# Why does the intersubband strength of a polar triangular well not depend on the field?

**Question.** I am modelling near-infrared absorption in a wide GaN well between AlN barriers. The polarisation field pushes the electron against one interface, so I treat the well as triangular with a hard wall. The transition energy moves with the field, yet the oscillator strength between the two lowest levels comes out the same at every field. Why? And when do the finite well width and the finite barrier spoil it?

## Answer

With $m$, $\hbar$ and a force $eF$ you cannot build a dimensionless parameter, so a dimensionless strength has nothing to vary with. Its value is $4/(a_2-a_1)^3$ = 0.7466, where $-a_n$ are the zeros of the Airy function Ai. The well width and the barrier height each add one dimensionless parameter, and through them the field returns.

**Premises.** One electron has a constant mass $m$, the same in well and barrier. It moves in the fixed potential energy $eFz$ for $z>0$, with $e>0$. The light is polarised along $z$, and the strength is referred to $m$:

$$f_{12}=\frac{2m}{\hbar^2}E_{21}|z_{21}|^2 .$$

Referred to the free-electron mass $m_e$ instead, it is $f_{12}\,m_e/m$.

### Dimensional analysis

The length and energy built from $m,\hbar,eF$ are

$$\ell=\left(\frac{\hbar^2}{2meF}\right)^{1/3},\qquad E_0=eF\ell=\left(\frac{\hbar^2e^2F^2}{2m}\right)^{1/3}.$$

Hence $E_{21}\propto F^{2/3}m^{-1/3}$, $|z_{21}|\propto (mF)^{-1/3}$, and $f_{12}$ is a pure number. A far wall at $z=L$ and a barrier of height $V_0$ at $z<0$ add

$$\beta=L/\ell\propto L(mF)^{1/3},\qquad v=V_0/E_0\propto V_0\,m^{1/3}F^{-2/3}.$$

The triangular hard-wall limit is $\beta\to\infty$, $v\to\infty$. I relax one at a time.

### The number itself

With $x=z/\ell$ and energies $\varepsilon$ in units of $E_0$, the normalised real states obey $-u_n''+xu_n=\varepsilon_nu_n$. Keep walls at $0$ and $\beta$, and write $\Delta=\varepsilon_2-\varepsilon_1$. Two integrations by parts give

$$\Delta\,x_{12}=2\int_0^\beta u_1u_2'\,dx,\qquad \Delta\int_0^\beta u_1u_2'\,dx=\big[u_1'u_2'\big]_0^\beta .$$

The second uses orthogonality and the unit slope of the potential. The same step for a single state gives the force balance $u_n'(0)^2-u_n'(\beta)^2=1$.

For $\beta\to\infty$ the far slopes vanish, so $|u_n'(0)|=1$ and $|x_{12}|=2/\Delta^2$. The decaying solution is $\mathrm{Ai}(x-\varepsilon)$, and the wall requires $\varepsilon_n=a_n$, with $a_1$ = 2.3381 and $a_2$ = 4.0879. Since $f_{12}=\Delta x_{12}^2$,

$$E_{21}=(a_2-a_1)E_0,\qquad f_\infty=\frac{4}{(a_2-a_1)^3}.$$

The energy factor $a_2-a_1$ is 1.750. By the Thomas–Reiche–Kuhn sum rule, the remaining 0.253 belongs to transitions from level 1 to higher levels.

### Finite width, hard barriers

Let $r_n=u_n'(\beta)/u_n'(0)$. The force balance fixes $u_n'(0)^2=1/(1-r_n^2)$, so

$$f_{12}=\frac{4}{\Delta^3}\,\frac{(1-r_1r_2)^2}{(1-r_1^2)(1-r_2^2)},\qquad r_n=\frac{\mathrm{Bi}(-\varepsilon_n)}{\mathrm{Bi}(\beta-\varepsilon_n)}.$$

The ratio $r_n$ follows from the Airy Wronskian, for a nonzero denominator. The levels solve $\mathrm{Ai}(-\varepsilon)\mathrm{Bi}(\beta-\varepsilon)=\mathrm{Bi}(-\varepsilon)\mathrm{Ai}(\beta-\varepsilon)$.

**Large $\beta$.** Linearising this condition about $a_n$ gives the upward shift

$$\delta_n=\frac{\mathrm{Ai}(\beta-a_n)}{\pi\,\mathrm{Ai}'(-a_n)^2\,\mathrm{Bi}(\beta-a_n)}\simeq\frac{e^{-\frac43(\beta-a_n)^{3/2}}}{2\pi\,\mathrm{Ai}'(-a_n)^2}.$$

To leading order $|r_n|=1/[\pi|\mathrm{Ai}'(-a_n)|\mathrm{Bi}(\beta-a_n)]$. The two ratios have opposite signs, because $u_2$ has one more node than $u_1$. Thus

$$\frac{f_{12}}{f_\infty}\simeq1+(|r_1|+|r_2|)^2-\frac{3(\delta_2-\delta_1)}{a_2-a_1}.$$

The correction is exponentially small in $\beta^{3/2}$.

**Small $\beta$.** Now measure length in $L$ and energy in $\hbar^2/2mL^2$. The field enters as $k=\beta^3=2meFL^3/\hbar^2$, and second-order perturbation theory gives

$$W_n=n^2\pi^2+\frac k2+k^2\,\frac{n^2\pi^2-15}{48n^4\pi^4}+\dots$$

Displacing the far wall gives its squared slope, $2W_n-3k\,dW_n/dk$. The squared slope at the near wall is larger by $k$. Inserting both in the slope formula and expanding,

$$W_2-W_1=3\pi^2+\frac{75-4\pi^2}{256\pi^4}\beta^6+\dots,$$

$$f_{12}=\frac{256}{27\pi^2}\left[1-\frac{115\pi^2-1050}{3072\pi^6}\,\beta^6+\dots\right].$$

The weak-field strength is therefore 0.9607, and it departs from that value as $F^2$. The full expression connects the limits:

| $\beta$ | $E_{21}/E_0$ | $f_{12}$ |
|---|---|---|
| $\to0$ | $3\pi^2/\beta^2$ | 0.9607 |
| 2 | 7.425 | 0.9589 |
| 4 | 2.177 | 0.8797 |
| 6 | 1.757 | 0.7538 |
| $\to\infty$ | 1.750 | 0.7466 |

**Crossover.** The two limiting energies are equal at $\beta_c=\sqrt{3\pi^2/(a_2-a_1)}$ = 4.11. The weak-field expansion of $f_{12}$, cut after $\beta^6$, meets $f_\infty$ at $\beta$ = 4.45.

### Finite barrier, far wall removed

Take a flat, thick barrier of height $V_0$ at $z<0$. Matching to its decaying exponential gives

$$\mathrm{Ai}'(-\varepsilon_n)=\kappa_n\mathrm{Ai}(-\varepsilon_n),\qquad \kappa_n=\sqrt{v-\varepsilon_n}.$$

The force argument now contains the potential step. It gives $u_n(0)^2=1/(v+1/2\kappa_n)$ and

$$f_{12}=\frac{4}{\Delta^3}\,\frac{[v+1/(\kappa_1+\kappa_2)]^2}{(v+1/2\kappa_1)(v+1/2\kappa_2)}.$$

**High barrier.** Expanding the matching condition in $v^{-1/2}$,

$$\varepsilon_n=a_n-v^{-1/2}-\tfrac16a_nv^{-3/2}+\dots$$

The first shift is the same for both levels: penetration moves the effective wall, and a displaced wall in a uniform field shifts every level equally. The spacing therefore changes first at order $v^{-3/2}$. The fraction after $4/\Delta^3$ departs from one only at higher order, so

$$E_{21}\simeq(a_2-a_1)E_0\left(1-\frac{v^{-3/2}}6\right),\qquad f_{12}\simeq f_\infty\left(1+\frac{v^{-3/2}}2\right),$$

$$v^{-3/2}=\frac{\hbar eF}{\sqrt{2m}\,V_0^{3/2}}.$$

So the leading drift of the "constant" is linear in $F$ and upward.

**Low barrier.** Level 2 reaches the barrier edge when $\kappa_2=0$, hence $\mathrm{Ai}'(-v_*)=0$ with $v_*$ = 3.248, the second such root. Below $v_*$ there is no second bound level. Just above it, $\kappa_2\simeq v_*(v-v_*)$, and

$$f_{12}\simeq\frac{8v_*(v_*+1/\kappa_1)^2}{\Delta^3(v_*+1/2\kappa_1)}\,(v-v_*),$$

with $\kappa_1$ and $\Delta$ taken at $v_*$. The coefficient of $v-v_*$ is 33.3. The strength first rises as the barrier is lowered from infinity, and finally falls to zero as level 2 spreads into the barrier.

### Numbers for your well

These are model numbers. I assume $m$ = 0.2 $m_e$, a field of 0.7 V/nm and a barrier of 2 eV, and take a well width of 5 nm. Then $\ell$ = 0.648 nm, $E_0$ = 0.454 eV, $\beta$ = 7.72 and $v$ = 4.41.

| | hard wall | finite barrier |
|---|---|---|
| $E_{21}$ (eV) | 0.794 | 0.763 |
| wavelength (nm) | 1562 | 1625 |
| $f_{12}$ | 0.747 | 0.832 |

The hard-wall dipole length $|z_{21}|$ is 0.423 nm. The far wall changes $f_{12}$ by a relative 5.5 × 10⁻⁵. The barrier matters more: its leading correction gives $f_{12}$ = 0.787, below the full 0.832, so use the closed expression here.

There is also a check on the band picture. With the unstrained GaN gap of 3.44 eV (300 K; compiled value, Wing 2021), the hard-wall ground level lies 1.00 eV above the highest valence-band edge in the well. The electron level therefore does not overlap the valence band inside the well.

Varying one parameter at a time from this design, the crossovers are:

| Varied | far wall, $\beta=\beta_c$ | barrier, $v=v_*$ | triangular side |
|---|---|---|---|
| $L$ | 2.67 nm | none | larger $L$ |
| $F$ | 0.106 V/nm | 1.11 V/nm | between them |
| $m$ | 0.0303 $m_e$ | 0.0800 $m_e$ | larger $m$ |
| $V_0$ | none | 1.47 eV | larger $V_0$ |

On lowering the mass, the barrier threshold is met first. The span between the two field crossovers is

$$\frac{F_{\rm high}}{F_{\rm low}}=\frac{1}{v_*^{3/2}\beta_c^3}\left(\frac{L\sqrt{2mV_0}}{\hbar}\right)^3,$$

which is 10.4 here. Doubling $L$ widens it eightfold. The triangular plateau, $f_{12}\simeq f_\infty$, needs a field far from both ends, and a wide, deep well leaves room for one.

The oscillator strength $f_{12}$ is plotted against the field $F$ for $m$ = 0.2 $m_e$, once with hard barriers and a far wall at $L$ = 5 nm, and once with a barrier of 2 eV and no far wall. The far wall raises it above $f_\infty$ at low field. The finite barrier raises it as the field grows, until it drops towards zero near 1.11 V/nm, where level 2 reaches the barrier edge.

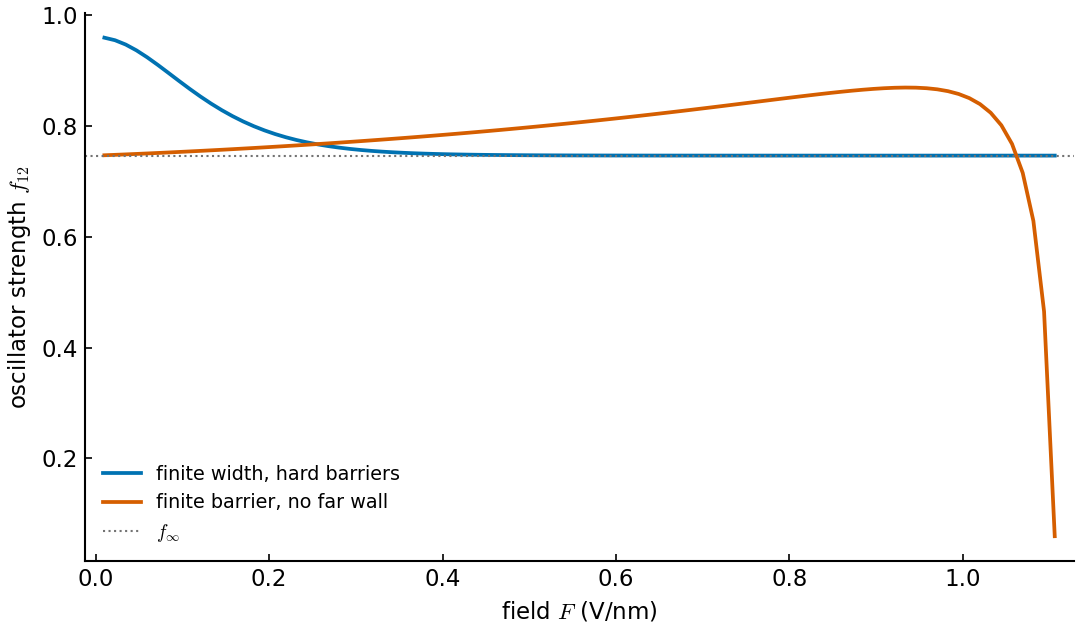

